# Threshold shift from the tier below: margin notes to an inverse problem

**On the model.** The lower tier is an equipotential plane at voltage $V_b$ under a bonding oxide of thickness $t_b$ and relative permittivity $\kappa_b$. Above it lie the fully depleted n-channel body, $0\le x\le t_s$, and the front gate at $V_g$; the front interface is $x=0$. The stack is one-dimensional and free of traps, and voltages refer to the source. The capacitances per area are $C_{ox}$ for the front dielectric, $C_s=\varepsilon_s/t_s$ and $C_b=\kappa_b\varepsilon_0/t_b$.

The potential $\psi$ is zero where the silicon is intrinsic. Up to threshold, mobile charge is left out of Poisson's equation. The threshold $V_T$ is the gate voltage at which $\psi_f=\psi(0)$ reaches a fixed value $\psi_T$.

**On the data.** These readings are made up for the exercise.

| $V_b$ (V) | $V_T$ (mV) |
|---|---|
| −5 | 627 |
| −4 | 568 |
| −3 | 516 |
| −2 | 459 |
| −1 | 406 |

Each threshold has an error $\sigma_V$ = 2 mV. The gate capacitance in strong inversion is $C_g$ = 3.00 ± 0.06 µF/cm². The thicknesses are $t_s$ = 7.0 ± 0.2 nm and $t_b$ = 20.0 ± 0.3 nm. All errors are independent standard deviations. We assign none to $V_b$ or to $\varepsilon_s/\varepsilon_0$ = 11.7 (compiled value for silicon, Ioffe Institute). Wanted are the coupling between the tiers, $C_b$ and $\kappa_b$.

**On where the series capacitance comes from.** Let the body hold a uniform acceptor charge $-Q$ per area, and write $\psi_b=\psi(t_s)$. Poisson's equation, $\psi''=Q/(\varepsilon_s t_s)$, gives

$$\psi=\psi_f+(\psi_b-\psi_f)\frac{x}{t_s}+\frac{Q\,x(x-t_s)}{2\varepsilon_s t_s}.$$

With constant work-function offsets $\phi_f$ and $\phi_b$, continuity of the displacement at the two interfaces requires

$$C_{ox}(V_g-\phi_f-\psi_f)=C_s(\psi_f-\psi_b)+Q/2,\tag{1}$$

$$C_b(V_b-\phi_b-\psi_b)=C_s(\psi_b-\psi_f)+Q/2.\tag{2}$$

At $\psi_f=\psi_T$, equation (2) gives $d\psi_b/dV_b=C_b/(C_s+C_b)$, and (1) gives $dV_T/d\psi_b=-C_s/C_{ox}$. Their product is

$$\frac{dV_T}{dV_b}=-\gamma,\qquad \gamma=\frac{C_sC_b}{C_{ox}(C_s+C_b)}.\tag{3}$$

Raising the lower tier's voltage lowers the threshold. The doping and the offsets drop out of the slope.

**On why a second measurement is needed.** The slope fixes one combination of the unknowns $C_{ox}$ and $C_b$. At fixed $V_b$, equations (1) and (2) give $\partial V_g/\partial\psi_f=1+\gamma$, so the gate's control of the surface potential repeats that combination. To separate them, we model strong inversion as an electron sheet at $x=0$ that holds $\psi_f$ fixed. Then $C_g=C_{ox}$, and (3) inverts to

$$\frac1{C_b}=\frac1{\gamma C_g}-\frac{t_s}{\varepsilon_s},\qquad \kappa_b=\frac{C_bt_b}{\varepsilon_0}.\tag{4}$$

A positive solution requires $\gamma C_g<C_s$.

**On the fit.** Let $u_i$ be the deviation of the $i$th value of $V_b$ from the mean, and $S=\sum u_i^2$. Least squares gives $\gamma=-\sum u_iV_{T,i}/S$. This is linear in the readings, so its variance is $\sum(u_i/S)^2\sigma_V^2=\sigma_V^2/S$. The result is

$\gamma$ = 55.1 ± 0.6 mV/V,

with $\chi^2$ = 2.7 for three degrees of freedom. Now $\gamma C_g$ = 0.165 µF/cm² lies below $C_s$ = 1.48 µF/cm², and (4) yields $C_b$ = 0.186 µF/cm² and $\kappa_b$ = 4.20.

**On how the errors carry through.** Differentiate (4), multiply by $-C_b$, and use $C_b/(\gamma C_g)=1+r$ with $r=C_b/C_s$. To first order,

$$\frac{\delta\kappa_b}{\kappa_b}=(1+r)\left(\frac{\delta\gamma}{\gamma}+\frac{\delta C_g}{C_g}\right)+r\,\frac{\delta t_s}{t_s}+\frac{\delta t_b}{t_b}.$$

Here $r$ = 0.126, so the electrical errors are amplified and the body-thickness error is attenuated.

| Source | Contribution to the relative error of $\kappa_b$ (%) |
|---|---|
| $\gamma$ | 1.3 |
| $C_g$ | 2.3 |
| $t_s$ | 0.36 |
| $t_b$ | 1.5 |

The capacitance reading contributes most. Addition in quadrature gives 3.0 %, so the model oxide has $\kappa_b$ = 4.20 ± 0.13.

**On "back interface depleted".** Take equilibrium Boltzmann densities, $n=n_ie^{q\psi/kT}$ and $p=n_ie^{-q\psi/kT}$. At threshold, where $\psi_f=\psi_T$, we call the back interface depleted when $|\psi_b|<\psi_T$: both carriers are then scarcer there than electrons are at the front. For $Q=0$, equation (2) turns this into

$$-\psi_T\left(1+\frac2r\right)<V_b-\phi_b<\psi_T.$$

With the assumed values $Q=0$, $\phi_b=0$ and $\psi_T$ = 0.4 V, the model's window runs from −6.8 V to 0.4 V. It contains all five readings.

**On the depth of the channel.** Suppose that threshold fixes the potential at a depth $d$ instead of at $x=0$. The body charge stays constant, so voltage increments divide as in a chain of capacitors. Holding $\psi(d)$ fixed gives

$$\gamma=\frac{1/C_{ox}+d/\varepsilon_s}{1/C_b+(t_s-d)/\varepsilon_s},\tag{5}$$

which reduces to (3) at $d=0$.

If the inversion sheet lies at the same depth, the numerator of (5) equals $1/C_g$, and (4) holds with $t_s$ replaced by $t_s-d$. For an assumed $d$ = 1 nm, the inferred $C_{ox}$ rises to 4.22 µF/cm², while $\kappa_b$ becomes 4.13, a change of less than one standard deviation.

If instead the threshold refers to this depth and the inversion sheet stays at $x=0$, then $C_{ox}=C_g$ and (5) gives $\kappa_b$ = 3.13, more than five standard deviations lower. All three cases fit the same straight line, so $\chi^2$ cannot distinguish them. The quoted error of $\kappa_b$ is therefore conditional on the premise that both measurements refer to the same plane.

Solving (5) for $\kappa_b$ at each depth $d$, with $\gamma$, $C_g$, $t_s$ and $t_b$ held at their measured values, gives the two curves shown; the horizontal lines mark the quoted range 4.20 ± 0.13. When the threshold plane and the inversion sheet move together, $\kappa_b$ stays within this range over all the depths plotted. When only the threshold plane moves, $\kappa_b$ already leaves the range at $d$ = 0.09 nm.

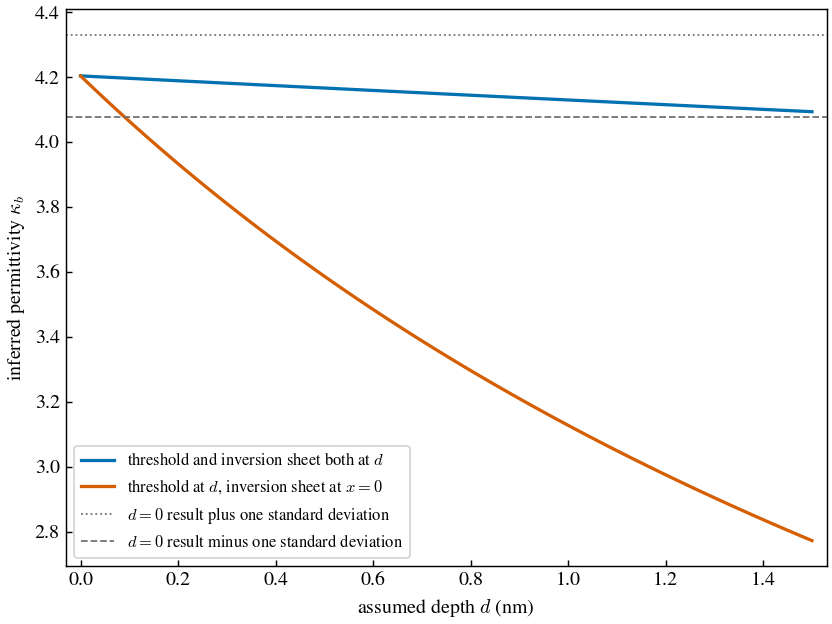

